\section*{Switching energy of conventional and monotonic capacitor arrays}

\subsection*{Statement}

Let each block of pixels in a stacked image sensor be read by its own $N$-bit successive-approximation converter. The converter has a positive and a negative capacitor array, built from units $C$ and switched between ground and a reference voltage $V$. The switching energy is $V$ times the net charge that the reference delivers in one cycle. For equiprobable codes and no stray capacitance, its means for conventional and for monotonic switching are
\begin{equation}
\bar E_c=\left(\tfrac43\,2^{N}-2+\tfrac23\,2^{-N}\right)CV^2,
\qquad
\bar E_m=\left(2^{N-2}-\tfrac12\right)CV^2 .
\label{eq:means}
\end{equation}
The saving $\eta=1-\bar E_m/\bar E_c$ tends to $13/16$ at large $N$. For $N=11$, $C=0.8$~fF and $V=1$~V the energies are 2.18~pJ and 0.409~pJ, and the saving is 81.3\,\%.

\paragraph{Question.} How do the two energies respond to each of the following changes, made one at a time?
\begin{itemize}
\item[(a)] The resolution rises by one bit.
\item[(b)] The reference falls to 0.8~V.
\item[(c)] Each top plate acquires an assumed stray capacitance $C_p=80$~fF to ground.
\item[(d)] A dark frame gives the lowest code in every conversion.
\item[(e)] A dark frame, read with reversed polarity, gives the highest code in every conversion.
\end{itemize}
In (a) to (c) the input range follows the full scale of the converter, so that the codes stay equiprobable.

\paragraph{Answer.} Both energies rise in (a) and (c), and both fall in (b) and (e). In (d) the conventional energy rises and the monotonic energy falls.

\subsection*{Premises}

The capacitors are linear, the switches of a step act together, and every step settles completely. The comparator draws no charge. The inputs obey $v_++v_-=V$. Energy taken from sources other than the reference is not counted.

The capacitors of an array share one top plate. Capacitor $k$ holds the fraction $w_k=2^{-k}$ of the array, and one terminating unit completes the sum. Decision $i$ is written $s_i=+1$ for a bit 1 and $s_i=-1$ for a bit 0, with $i=1$ the most significant. No switching follows decision $N$.

\emph{Conventional switching.} Each array has $N$ weighted capacitors and the total $C_c=2^NC$. The inputs are sampled on the bottom plates while a separate source holds the top plates at $V/2$. The top plates are then released. On the positive array capacitor 1 goes to $V$ and the rest go to ground. After decision $i$, capacitor $i+1$ goes to $V$, and capacitor $i$ returns to ground if $s_i=-1$. The negative array takes the complementary connections throughout.

\emph{Monotonic switching.} Each array has $N-1$ weighted capacitors and the total $C_m=2^{N-1}C$. The inputs are sampled on the top plates with all bottom plates at $V$. After decision $i$, capacitor $i$ is grounded on the array whose top plate is higher, the positive one if $s_i=+1$. A reset returns all bottom plates to $V$ before the next sample.

\subsection*{Proof}

Take an array of total $C_a$ whose bottom plates move by $\Delta b_k$. Its floating top plate conserves charge and moves by $\Delta u$. The reference supplies the change of charge on the set $S$ of capacitors attached to it after the step, so the energy $e$ of the step follows from
\begin{equation}
\Delta u=g\sum_k w_k\,\Delta b_k,\qquad
e=VC_a\sum_{k\in S}w_k\,(\Delta b_k-\Delta u),\qquad
g=\frac{C_a}{C_a+C_p}.
\label{eq:step}
\end{equation}
The sums include the terminating unit with its own weight. We write $g_c$ and $g_m$ for the values of $g$ at $C_a=C_c$ and $C_a=C_m$.

Define $z_i=\sum_{j\le i}s_jw_j$ and $z=z_{N-1}$, together with
\begin{equation}
A=\sum_{i=1}^{N-1}w_i=1-2^{1-N},\qquad
B=\sum_{i=1}^{N-1}w_i^2=\frac{1-4^{1-N}}{3}.
\end{equation}
The variable $z$ runs from $-A$ at the lowest code to $+A$ at the highest. Expanding $z^2$ gives
\begin{equation}
\sum_{i=1}^{N-1}s_iw_iz_i=\frac{z^2+B}{2}.
\label{eq:square}
\end{equation}

\paragraph{Conventional arrays.} The first step puts half of each array on the reference and moves the top plates by $g_c(V/2-v_\pm)$. These two shifts cancel in the sum, and the step costs $C_cV^2/2$.

After decision $i$ the fractions on the reference are $(1+z_i)/2$ in the positive array and $(1-z_i)/2$ in the negative one. The top plates move by $\pm g_cs_iw_iV/2$. The weight newly raised to $V$, both arrays together, is $w_i/2$ for $s_i=+1$ and $3w_i/2$ for $s_i=-1$. Equation~\eqref{eq:step} then gives
\begin{equation}
e_i=C_cV^2\,\frac{w_i}{2}\,\bigl(2-s_i-g_cs_iz_i\bigr).
\end{equation}
Summing with Eq.~\eqref{eq:square} and adding the first step,
\begin{equation}
E_c(z)=C_cV^2\left[\frac12+A-\frac z2-\frac{g_c}{4}\,(z^2+B)\right].
\label{eq:conv}
\end{equation}

\paragraph{Monotonic arrays.} The array switched after decision $i$ has had every capacitor $j\le i$ with $s_j=s_i$ grounded. Its fraction left on the reference is
\begin{equation}
y_i=1-\sum_{j\le i}w_j\,\frac{1+s_is_j}{2}=\frac{1+w_i-s_iz_i}{2}.
\end{equation}
Its top plate falls by $g_mw_iV$, so $e_i=g_mC_mV^2w_iy_i$. The reset raises the total weight $A$ and leaves every capacitor on the reference; by Eq.~\eqref{eq:step} it costs $(1-g_m)AC_mV^2$. The next sample moves the two top plates by opposite amounts and draws no net charge. Hence
\begin{equation}
E_m(z)=C_mV^2\left[g_m\left(\frac A2-\frac{z^2-B}{4}\right)+(1-g_m)A\right].
\label{eq:mono}
\end{equation}

\paragraph{Means.} For equiprobable codes the $s_i$ are independent with zero mean, so $\langle z\rangle=0$ and $\langle z^2\rangle=B$. Therefore
\begin{equation}
\bar E_c=C_cV^2\left(\frac12+A-\frac{g_cB}{2}\right),\qquad
\bar E_m=C_mV^2\,\frac A2\,(2-g_m).
\label{eq:general}
\end{equation}
Setting $g_c=g_m=1$ and inserting $A$ and $B$ yields Eq.~\eqref{eq:means}.

\subsection*{Prediction by reasoning}

At large $N$, $A\to1$ and $B\to1/3$. The unchanged energies are then $\tfrac43C_cV^2$ and $\tfrac12C_mV^2$.

\paragraph{(a) One more bit.} Both array totals double, so both energies double and the saving stays at $13/16$.

\paragraph{(b) Lower reference.} Every charge is proportional to $V$ and every energy to $V^2$. Both energies fall by 36\,\%, and the saving is unchanged. The sampled thermal noise of an array has the variance $k_BT/C_a$ at temperature $T$, while the code step is proportional to $V$. Keeping the ratio of noise to step therefore requires a fixed $CV^2$, here $C=1.25$~fF, which restores the original energies.

\paragraph{(c) Stray capacitance.} The top plates move less. A monotonic step draws charge because its top plate falls, so the mean cost of these steps drops by the fraction $1-g_m$. The reset, which was free, now costs twice that drop, and the cycle as a whole rises by the fraction $1-g_m$. In the conventional arrays the motion of the top plates lowers the mean, through the term $-g_cB/2$. Weakening it raises the energy by the fraction $(1-g_c)/8$. Since $g_m<g_c$, the monotonic energy has the larger relative rise and the saving shrinks.

\paragraph{(d) Lowest code.} Every conventional trial is rejected, and each such step raises three times the weight that an accepted trial does. With $z\to-1$ the bracket in Eq.~\eqref{eq:conv} is $5/3$, a rise of one quarter. The monotonic steps all fall on one array, which leaves $y_i=w_i$ on the reference instead of the mean $1/2$. The bracket in Eq.~\eqref{eq:mono} becomes $B\to1/3$, a fall of one third. The saving grows to $9/10$.

\paragraph{(e) Highest code.} Every conventional trial is accepted. With $z\to+1$ the bracket is $2/3$, a fall of one half. Equation~\eqref{eq:mono} is even in $z$, so the monotonic energy again falls by one third. The saving shrinks to $3/4$.

\subsection*{Calculation}

Cases (a) and (b) follow from Eq.~\eqref{eq:means}. Case (c) follows from Eq.~\eqref{eq:general} with $g_c=0.953$ and $g_m=0.911$, and its values belong to the assumed $C_p$. Cases (d) and (e) follow from Eqs.~\eqref{eq:conv} and \eqref{eq:mono} at $z=\mp A$ with $g_c=g_m=1$. The table gives the energies and their predicted and calculated changes.

\begin{center}
\begin{tabular}{lccccccc}
\hline
 & \multicolumn{3}{c}{Conventional} & \multicolumn{3}{c}{Monotonic} & Saving\\
Case & pJ & pred.\ (\%) & calc.\ (\%) & pJ & pred.\ (\%) & calc.\ (\%) & (\%)\\
\hline
unchanged & 2.18 & -- & -- & 0.409 & -- & -- & 81.3\\
(a) & 4.37 & $+100.00$ & $+100.07$ & 0.819 & $+100.00$ & $+100.10$ & 81.3\\
(b) & 1.40 & $-36.00$ & $-36.00$ & 0.262 & $-36.00$ & $-36.00$ & 81.3\\
(c) & 2.20 & $+0.58$ & $+0.58$ & 0.446 & $+8.90$ & $+8.90$ & 79.7\\
(d) & 2.73 & $+25.00$ & $+25.02$ & 0.273 & $-33.33$ & $-33.27$ & 90.0\\
(e) & 1.09 & $-50.00$ & $-49.96$ & 0.273 & $-33.33$ & $-33.27$ & 75.0\\
\hline
\end{tabular}
\end{center}

Each predicted change has the calculated sign and lies within a tenth of a percentage point of the calculated size. In case (c) the monotonic steps take 0.373~pJ, less than the unchanged 0.409~pJ, and the reset adds 0.0728~pJ: leaving out the reset would reverse the sign of the response. Cases (d) and (e) show that the polarity of the readout changes the conventional energy of a dark frame by a factor of 2.50 and leaves the monotonic energy unchanged.

The conventional energy falls steadily across the code range, from 2.73 pJ at the lowest code, case (d), to 1.09 pJ at the highest, case (e). The monotonic energy lies below it at every code and is symmetric about its maximum at $z=0$, dropping to 0.273 pJ at both ends. The figure plots both against $z$ for $N=11$, $C=0.8$ fF, $V=1$ V and no stray capacitance, with horizontal lines at the means for equiprobable codes.

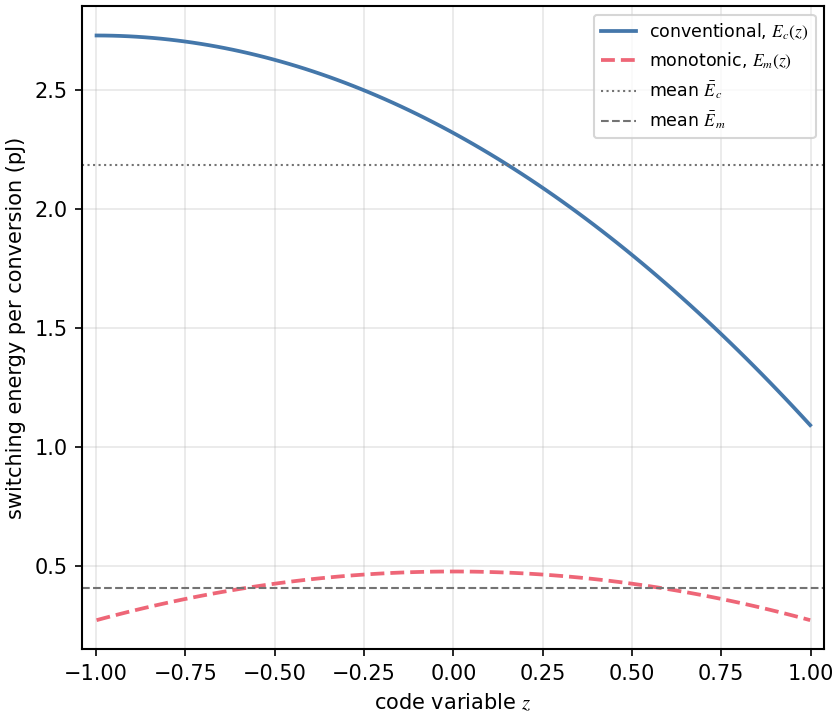

